Wolfsberg-Helmholz antibonding shift and the origin of Δ

Overlap with a ligand orbital shifts a metal d level by an amount that, to lowest order, is proportional to the square of the overlap. In an octahedral complex two d orbitals overlap with ligand σ orbitals and three with ligand π orbitals. The difference between the two shifts is the ligand-field splitting Δ. This page derives the shift, turns it into the angular overlap parameters e_σ and e_π, and obtains Δ = 3e_σ − 4e_π.

1. Premises and conventions

P1. The electrons occupy eigenfunctions of one effective one-electron Hamiltonian H at fixed nuclei, and the total energy is the sum of their orbital energies. All basis orbitals are real and normalised. The zero of energy is an electron at rest at infinity, and all diagonal elements of H are negative.

P2. The five d orbitals share one radial function and are mutually orthogonal. They have the same diagonal element H_M, and H has no elements between different d orbitals.

P3. The ligand orbitals are mutually orthogonal, and H has no elements between them. Each has a diagonal element H_L different from H_M. A donor orbital is filled and has H_L < H_M. An acceptor orbital is empty and has H_L > H_M.

P4. A metal orbital and a ligand orbital with overlap integral G are coupled by the Wolfsberg-Helmholz expression

H_ML = K G (H_M + H_L)/2,   (1)

where K > 1 is one dimensionless constant for all pairs. The energy zero of P1 is part of this premise: adding a constant C to H would add CG to the left side of (1) but KCG to the right side.

P5. Six identical ligands lie at equal distances on the ±x, ±y and ±z axes. Each supplies a σ orbital, symmetric about its bond, and π orbitals that transform under rotation about the bond like vectors perpendicular to it.

2. One metal orbital and one ligand orbital

Write a molecular orbital as ψ = c_M φ_M + c_L φ_L, with 0 < G² < 1. Making the energy E stationary with respect to the two coefficients gives the secular equations

(H_M − E) c_M + (H_ML − EG) c_L = 0,
(H_ML − EG) c_M + (H_L − E) c_L = 0.   (2)

Define the shift ε of the level from H_M, the gap D and a coupling energy b by

ε = E − H_M,   D = H_M − H_L,   b = K(H_M + H_L)/2 − H_M.

Then H_M − E = −ε and H_L − E = −(D + ε), and (1) gives H_ML − EG = G(b − ε). A nonzero solution of (2) requires a vanishing determinant:

ε(ε + D) = G²(b − ε)².   (3)

Collecting powers of ε gives

(1 − G²) ε² + (D + 2G²b) ε − G²b² = 0,

with discriminant D² + 4G²b(b + D). The metal-like root is the one that tends to zero as G → 0:

ε = [sgn(D) √(D² + 4G²b(b + D)) − D − 2G²b] / [2(1 − G²)].   (4)

The right side of (3) is not negative, so neither root lies strictly between 0 and −D. The upper level therefore lies at or above the higher of H_M and H_L, and the lower level at or below the lower of the two.

3. The shift to lowest order

Expand the square root in (4) by the binomial series and 1/(1 − G²) by the geometric series. Both converge when G² < 1 and

q = 4G² |b(b + D)| / D² < 1.   (5)

The signed square root becomes D + 2G²b(b + D)/D + O(G⁴). Subtracting D + 2G²b leaves 2G²b²/D + O(G⁴) in the numerator. To order G², then,

ε = G²b²/D = G² [K(H_M + H_L)/2 − H_M]² / (H_M − H_L).   (6)

For K = 2 the bracket reduces to H_L, and

ε = G² H_L² / (H_M − H_L).   (7)

The same expansion with the opposite sign of the square root puts the ligand-like level at H_L − G²(b + D)²/D.

The numerator of (6) is a square, so for b ≠ 0 the shift has the sign of D. A donor raises the d level and an acceptor lowers it.

The bonding character follows from the second line of (2):

c_L/c_M = G(b − ε)/(D + ε),

which is Gb/D to lowest order. The overlap population 2c_M c_L G thus has the sign of b/D. For a donor D is positive, and

b = (K − 1)(H_M + H_L)/2 − D/2

is negative by P1 and P4. The overlap population is negative, so the raised d level is antibonding.

Now let the metal orbital meet several ligand functions k that obey P3, each with its own G_k, b_k and D_k. The secular equation of function k gives c_k = c_M G_k(b_k − ε)/(D_k + ε). Inserting these coefficients into the equation of the metal orbital gives

ε = Σ_k G_k² (b_k − ε)² / (D_k + ε).

Since ε is itself of second order in the overlaps, it can be set to zero on the right at that order:

ε = Σ_k G_k² b_k² / D_k.   (8)

The lowest-order shifts from different ligand functions add.

4. Overlaps in the octahedron

Apart from a common radial factor, the equally normalised d orbitals are

d(z²) = (2z² − x² − y²)/2,
d(x²−y²) = (√3/2)(x² − y²),
d(xy) = √3 xy,   d(yz) = √3 yz,   d(xz) = √3 xz.

Take first the ligand on +z, and let φ be the azimuth about its bond. The orbital d(z²) is independent of φ and has σ symmetry. The orbitals d(xz) and d(yz) vary as cos φ and sin φ and have π symmetry. The remaining two vary as cos 2φ and sin 2φ and have δ symmetry. Integration over φ removes the overlap between functions with different dependence on φ. This leaves two bond overlaps: S_σ between d(z²) and the ligand σ orbital, and S_π between d(xz) or d(yz) and the ligand π orbital directed along x or y, respectively. By P5 the δ orbitals have no partner on this ligand.

For a ligand on the x axis, the σ function and one of the δ functions are

d_σ = (2x² − y² − z²)/2,   d_δ = (√3/2)(y² − z²).

Comparing the coefficients of x², y² and z² shows that

d(z²) = −(1/2) d_σ − (√3/2) d_δ,
d(x²−y²) = (√3/2) d_σ − (1/2) d_δ.

The σ overlaps are therefore −S_σ/2 and (√3/2)S_σ. Exchanging x and y gives the values for the y axis: d(z²) is unchanged and d(x²−y²) changes sign. Choose the phase of each σ orbital so that its overlap with the d_σ of its own bond is S_σ. In the ligand order +x, −x, +y, −y, +z, −z the σ overlaps are

d(z²):  S_σ × (−1/2, −1/2, −1/2, −1/2, 1, 1),
d(x²−y²):  S_σ × (√3/2, √3/2, −√3/2, −√3/2, 0, 0).

These two orbitals form the e_g set. They have no π component about any of the three axes.

The other three orbitals form the t_2g set and have no σ component about any axis. The orbital d(xy) has π symmetry about x and y and δ symmetry about z. With two equivalent π orbitals per ligand, it overlaps with the y-directed orbitals on ±x and the x-directed orbitals on ±y, each time by ±S_π. Cyclic permutation of x, y and z gives the partners of d(yz) and d(xz). No ligand π orbital serves two different d orbitals.

5. Group orbitals and Δ

Let one d orbital have overlaps s_j with equivalent ligand orbitals χ_j. Define its group orbital by

φ_L = (1/G) Σ_j s_j χ_j,   G² = Σ_j s_j².

By P3, φ_L is normalised and has the diagonal element H_L. Its overlap with the d orbital is Σ_j s_j²/G = G. Equation (1) is linear in the overlap, so it holds for φ_L as well.

The lists of overlaps in section 4 are mutually orthogonal. Each group orbital is therefore orthogonal to the other group orbitals and to the other four d orbitals, and by (1) and P3 it is not coupled to them. Ligand combinations orthogonal to all the group orbitals stay at their H_L. The secular problem thus separates into five problems of the form (2), with

G²(e_g) = 3S_σ²,   G²(t_2g) = 4S_π².   (9)

The factor 3 is 4 × 1/4 + 2 for d(z²) and 4 × 3/4 for d(x²−y²).

Define the angular overlap parameter e_λ, for λ = σ or π, as the shift (6) caused by one ligand orbital of energy H_λ acting on the d orbital aligned with it:

e_λ = S_λ² [K(H_M + H_λ)/2 − H_M]² / (H_M − H_λ).   (10)

At fixed diagonal elements, e_λ is proportional to S_λ². By (6) and (9), the e_g level lies at H_M + 3e_σ and the t_2g level at H_M + 4e_π. Their difference, to second order in the overlaps, is

Δ = E(e_g) − E(t_2g) = 3e_σ − 4e_π.   (11)

A σ donor has e_σ > 0. A π donor has e_π > 0 and makes Δ smaller than 3e_σ. A π acceptor with b ≠ 0 has e_π < 0 and makes Δ larger than 3e_σ. Under P1 to P5 the splitting is produced by overlap, and it vanishes when S_σ and S_π vanish.

6. Planar ligands

A planar ligand whose plane contains the bond has two inequivalent π directions. Call the parameter for the direction normal to the plane e_π⊥ and that for the direction in the plane e_π∥.

Arrange the normals along y for the ligands on ±x, along z for those on ±y, and along x for those on ±z. Then d(xy) meets two normal orbitals, on ±x, and two in-plane orbitals, on ±y. The arrangement is unchanged by cyclic permutation of the axes, so the three t_2g orbitals stay degenerate. By (8) each is shifted by 2e_π⊥ + 2e_π∥, and

Δ = 3e_σ − 2e_π⊥ − 2e_π∥.   (12)

This is (11) with e_π equal to the mean of the two π parameters.

7. Illustration: a model of Ti(H₂O)₆³⁺

Place six planar water ligands in the arrangement of section 6. Assume that each supplies one σ donor orbital and one π donor orbital normal to its plane, with no in-plane π orbital in the basis. Then e_π∥ = 0, and the t_2g group overlap is given by G² = 2S_π².

All of the following are assumed parameters, so the results belong to the model:

K = 2
H_M = −9 eV
H_σ = −16 eV
H_π = −14 eV
S_σ = 0.15
S_π = 0.08

The squared group overlaps are 0.0675 for e_g and 0.0128 for t_2g. The corresponding values of q are 0.79 and 0.26, so condition (5) holds for both sets. Equation (10) gives

e_σ = 0.823 eV,   e_π⊥ = 0.251 eV.

The e_g level rises by 3e_σ = 2.47 eV and the t_2g level by 2e_π⊥ = 0.502 eV. Equation (12) gives

Δ = 1.97 eV.

The closed form (4), used with the same group overlaps, gives shifts of 2.43 eV and 0.490 eV and a splitting of 1.94 eV. The lowest-order value exceeds this by 1.3 percent.

The plot below shows Δ against S_σ, to lowest order and from the closed form (4), with S_π = 0.08, K = 2 and the diagonal elements held at their assumed values. The lowest-order splitting follows the parabola 3e_σ, lowered by the constant π-donor shift of 0.502 eV, so it is negative when the σ overlap is small. It stays close to the closed form up to S_σ = 0.168, where q reaches 1 for the e_g set and condition (5) ceases to hold, and falls below it at the largest overlaps shown.

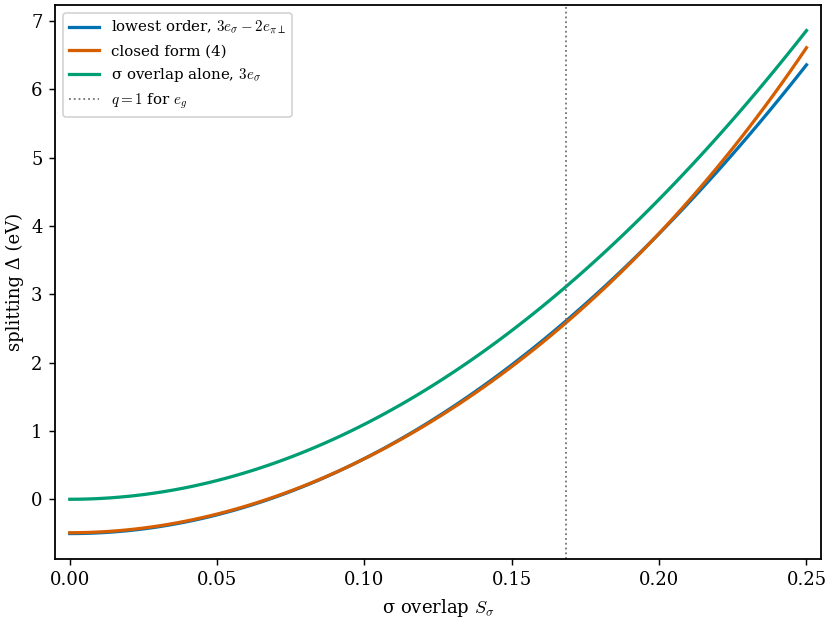

The basis contains 17 orbitals. The 12 ligand-like levels lie below H_M and take the 24 electrons of the donor orbitals. With Ti³⁺ counted as d¹, the one remaining electron occupies the π-antibonding t_2g level. By P1, promoting it to the σ-antibonding e_g level costs Δ. For the lowest-order value this corresponds to a wavenumber Δ/(hc) of 1.59 × 10⁴ cm⁻¹ and a wavelength of 630 nm, where h is the Planck constant and c the speed of light.